# Negative differential mobility from field-aligned traps

## 1. Model and conventions

Independent carriers of charge $q>0$ move at temperature $T$ on an infinite chain of cells $n\in\mathbb Z$. A uniform field $E$ points along the chain; $E>0$ unless stated otherwise.

- Each cell has one backbone site at $x=na$, with $a>0$.
- Each cell has one trap, connected to its own backbone site alone (a dead end). Its coordinate along the chain is $x=na+d$. The displacement $d$ is signed: $d>0$ means displaced along the field.
- $K>0$ is the ratio of trap occupation to backbone occupation at equilibrium for $E=0$.

Dimensionless variables:

$$f=\frac{qEa}{k_BT},\qquad r=\frac da .$$

Backbone hops to the right and left have rates

$$k_\pm=k\,e^{\pm f/2},$$

with $k$ independent of $E$. The capture rate $u$ (backbone to trap) and release rate $w$ (trap to backbone) are positive and may depend on $E$. One condition is imposed on them:

$$\frac uw=K\,e^{rf}.$$

**Local detailed balance.** The field does work $qEa$ in a hop to the right and $qEd$ in a capture. Local detailed balance requires each ratio of forward to backward rate to equal its zero-field value times $\exp(\text{work}/k_BT)$. Here

$$\frac{k_+}{k_-}=e^{f}=e^{qEa/k_BT},\qquad \frac uw=K\,e^{qEd/k_BT},$$

so both pairs of rates satisfy it.

## 2. Steady state

Let $P_n$ and $Q_n$ be the probabilities of the backbone site and the trap in cell $n$. The master equation is

$$\dot P_n=k_+P_{n-1}+k_-P_{n+1}-(k_++k_-+u)P_n+wQ_n,$$
$$\dot Q_n=uP_n-wQ_n .$$

Sum over $n$, with $P=\sum_nP_n$, $Q=\sum_nQ_n$ and $P+Q=1$. The backbone hops cancel:

$$\dot P=-uP+wQ=w-(u+w)P .$$

The solution is

$$P(t)=P_b+[P(0)-P_b]\,e^{-(u+w)t},$$

with stationary backbone and trap fractions

$$P_b=\frac{w}{u+w}=\frac1{1+Ke^{rf}},\qquad P_t=1-P_b=\frac{Ke^{rf}}{1+Ke^{rf}} .$$

The internal state of the cell therefore becomes stationary although the carrier keeps moving.

On a ring of $N$ cells the full stationary distribution is $P_n=P_b/N$, $Q_n=P_t/N$. Substitution verifies this: backbone gain and loss cancel because $P_n$ is uniform, and $uP_b=wP_t$ balances each trap. Between neighbouring backbone sites the occupation ratio is 1, whereas a Boltzmann distribution in the potential $-qEx$ would give $e^f$. For $E\neq0$ the state is thus a non-equilibrium one.

## 3. Drift velocity

The mean position is $\langle x\rangle=a\langle n\rangle+dQ$. Multiplying the master equation by $n$ and summing gives $\frac{d}{dt}\langle n\rangle=(k_+-k_-)P$, since capture and release leave $n$ unchanged. Hence

$$\frac{d\langle x\rangle}{dt}=a(k_+-k_-)P+d\,\dot Q .$$

In the steady state $\dot Q=0$ and $P=P_b$. With $k_+-k_-=2k\sinh(f/2)$,

$$\boxed{\,v=\frac{2ak\sinh(f/2)}{1+K\exp(fd/a)}\,}$$

The rates $u$ and $w$ enter through their ratio alone.

**Dissipation.** The entropy production rate per carrier is the sum over connected pairs of sites of $k_B$ times net flux times the logarithm of the ratio of forward to backward flux. Trap connections have zero net flux. Backbone connections together give

$$\sigma=k_B\,(k_+-k_-)P_b\,f=\frac{qEv}{T}>0\qquad(E\ne0).$$

A negative slope $dv/dE$ does not conflict with this, because $\sigma$ contains $v$ and not its slope.

## 4. Linear response and the Einstein relation

For small $f$, use $2\sinh(f/2)=f+O(f^3)$ and

$$\frac1{1+Ke^{rf}}=\frac1{1+K}-\frac{Kr}{(1+K)^2}f+O(f^2).$$

Then

$$v=ak\left[\frac{f}{1+K}-\frac{Kr}{(1+K)^2}f^2+O(f^3)\right].$$

The linear mobility is

$$\mu_0=\left.\frac{dv}{dE}\right|_{E=0}=\frac{q}{k_BT}\,\frac{a^2k}{1+K}.$$

The diffusion coefficient is now found independently, at $E=0$. Start in cell $n=0$ with the internal state stationary, so $P=1/(1+K)$ at all times. A backbone hop changes $n^2$ by $\pm2n+1$, and both directions have rate $k$. The terms in $n$ cancel:

$$\frac{d}{dt}\langle n^2\rangle=2kP=\frac{2k}{1+K},\qquad \langle n^2\rangle=\frac{2kt}{1+K}.$$

Let $\eta=1$ in a trap and $\eta=0$ on the backbone. The displacement is $X=an+d\,\Delta\eta$, with $\Delta\eta=\eta(t)-\eta(0)$ and $|\Delta\eta|\le1$. Its mean is zero. Its variance is

$$\langle X^2\rangle=a^2\langle n^2\rangle+2ad\langle n\,\Delta\eta\rangle+d^2\langle\Delta\eta^2\rangle .$$

By the Cauchy–Schwarz inequality $|\langle n\,\Delta\eta\rangle|\le\sqrt{\langle n^2\rangle}$, which grows as $\sqrt t$. The last term is bounded. Therefore

$$D_0=\lim_{t\to\infty}\frac{\langle X^2\rangle}{2t}=\frac{a^2k}{1+K},\qquad \mu_0=\frac{qD_0}{k_BT}.$$

This is the Einstein relation. The displacement $d$ drops out of linear response and first enters $v$ at order $f^2$.

## 5. Sign of the differential mobility

For $f>0$, $v>0$, so $dv/df$ has the sign of

$$g(f)=\frac{d\ln v}{df}=\frac12\coth\frac f2-r\,P_t(f).$$

The first term is the faster biased hopping on the backbone. The second is the change in the number of mobile carriers. In terms of the field,

$$\frac{dv}{dE}=\frac{qa}{k_BT}\,v\,g(f).$$

**Case $d\le a/2$.** For $f>0$, $\frac12\coth(f/2)>\frac12$. If $0<r\le\frac12$, then $rP_t<r\le\frac12$. If $r\le0$, then $rP_t\le0$. In both cases $g>0$, so $v$ rises at every positive field.

**Case $d>a/2$.** The first term of $g$ decreases strictly, with derivative $-1/[4\sinh^2(f/2)]$. The product $rP_t$ increases strictly, with derivative $r^2P_tP_b$. Hence $g$ decreases strictly. Its limits are

$$g(0^+)=+\infty,\qquad g(\infty)=\frac12-r<0 .$$

So $g$ has one zero $f^*$. The velocity rises for $0<f<f^*$ and falls for all $f>f^*$.

Together the two cases prove

$$\boxed{\,\frac{dv}{dE}<0\ \text{at all sufficiently large }E>0\iff d>\frac a2\,}$$

**Asymptotic form.** For $r>0$ and $f\to\infty$, $2\sinh(f/2)\sim e^{f/2}$ and $1+Ke^{rf}\sim Ke^{rf}$, so

$$v\sim\frac{ak}{K}\,e^{(1/2-r)f}.$$

The velocity tends to zero for $d>a/2$, to the constant $ak/K$ for $d=a/2$, and to infinity for $0<d<a/2$. The threshold $a/2$ comes from the symmetric division of the bias in $k_\pm$: the forward rate grows as $e^{f/2}$, while the ratio of trapped to mobile carriers grows as $e^{rf}$.

**Special case $d=a$.** Put $y=e^f$. Then $g=0$ reads

$$\frac12\,\frac{y+1}{y-1}=\frac{Ky}{1+Ky}
\quad\Longrightarrow\quad y^2-2cy-\frac1K=0,\qquad c=1+\frac{1+K}{2K} .$$

The product of the roots is $-1/K<0$, so one root is positive:

$$e^{f^*}=c+\sqrt{c^2+\frac1K}\,.$$

**Reversed field.** Keep the trap geometry with $d>0$ and replace $E$ by $-E$. The speed becomes

$$|v(-f)|=\frac{2ak\sinh(f/2)}{1+Ke^{-rf}},\qquad f>0 .$$

The numerator increases with $f$ and the denominator decreases, so the speed rises monotonically. The negative slope belongs to the field direction in which the traps point.

## 6. Illustration: carrier drift in a model of amorphous Se

Consider a positive carrier in a model of amorphous Se with identical geometric traps at $T=$ 300 K. The assumed parameters are a hop length $a=$ 1 nm, a trap displacement $d=$ 0.8 nm, a zero-field occupation ratio $K=$ 0.01 and a hopping rate $k=$ 10⁹ s⁻¹. For comparison, a second model has the assumed displacement $d'=$ 0.4 nm and is otherwise identical. The results belong to these models.

Here $d/a=$ 0.800 exceeds $1/2$, while $d'/a=$ 0.400 does not. The field unit is $k_BT/(qa)=$ 0.0259 V/nm. Both models have the same linear coefficients:

- $D_0=$ 9.90 × 10⁻⁶ cm²/s
- $\mu_0=$ 3.83 × 10⁻⁴ cm²/(V s)

For displacement $d$, solving $g(f^*)=0$ numerically gives $f^*=$ 6.41. The velocity maximum lies at

$E^*=$ 0.166 V/nm, with $v(E^*)=$ 9.16 m/s.

| $E$ (V/nm) | $f$ | $P_t$ for $d$ | $v$ for $d$ (m/s) | $v$ for $d'$ (m/s) |
|---|---|---|---|---|
| 0.1 | 3.87 | 0.181 | 5.55 | 6.47 |
| 0.2 | 7.74 | 0.830 | 8.14 | 39.2 |
| 0.3 | 11.6 | 0.991 | 3.05 | 162 |

The first field lies below $E^*$ and the other two lie above it. Between the last two rows the velocity falls for $d$ and rises for $d'$. At 0.3 V/nm the differential mobility for displacement $d$ is

$dv/dE=$ −3.45 × 10⁻⁴ cm²/(V s),

which is negative, while the drift velocity itself remains positive.

At high field the velocity falls for $d=$ 0.8 nm, levels off at the threshold $d=a/2$ and keeps rising for $d'=$ 0.4 nm, although the three curves nearly coincide at low field. Plotted is the drift velocity $v$, on a logarithmic scale, against the field $E$, with $T=$ 300 K, $a=$ 1 nm, $K=$ 0.01 and $k=$ 10⁹ s⁻¹ held fixed. The vertical line marks the field $E^*$ of the velocity maximum for $d=$ 0.8 nm.

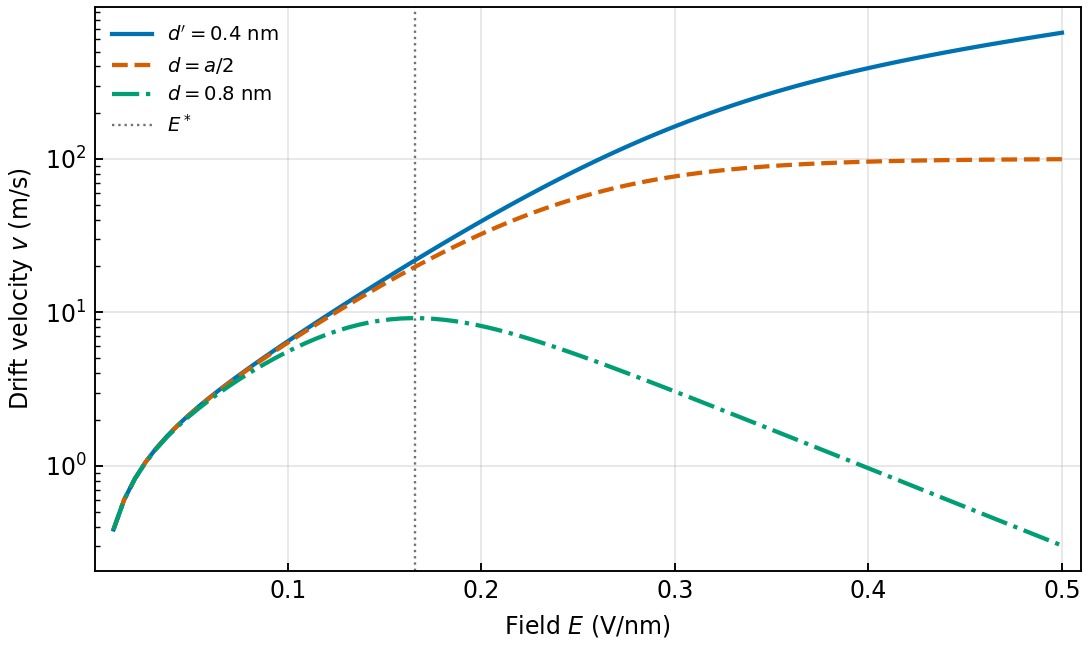

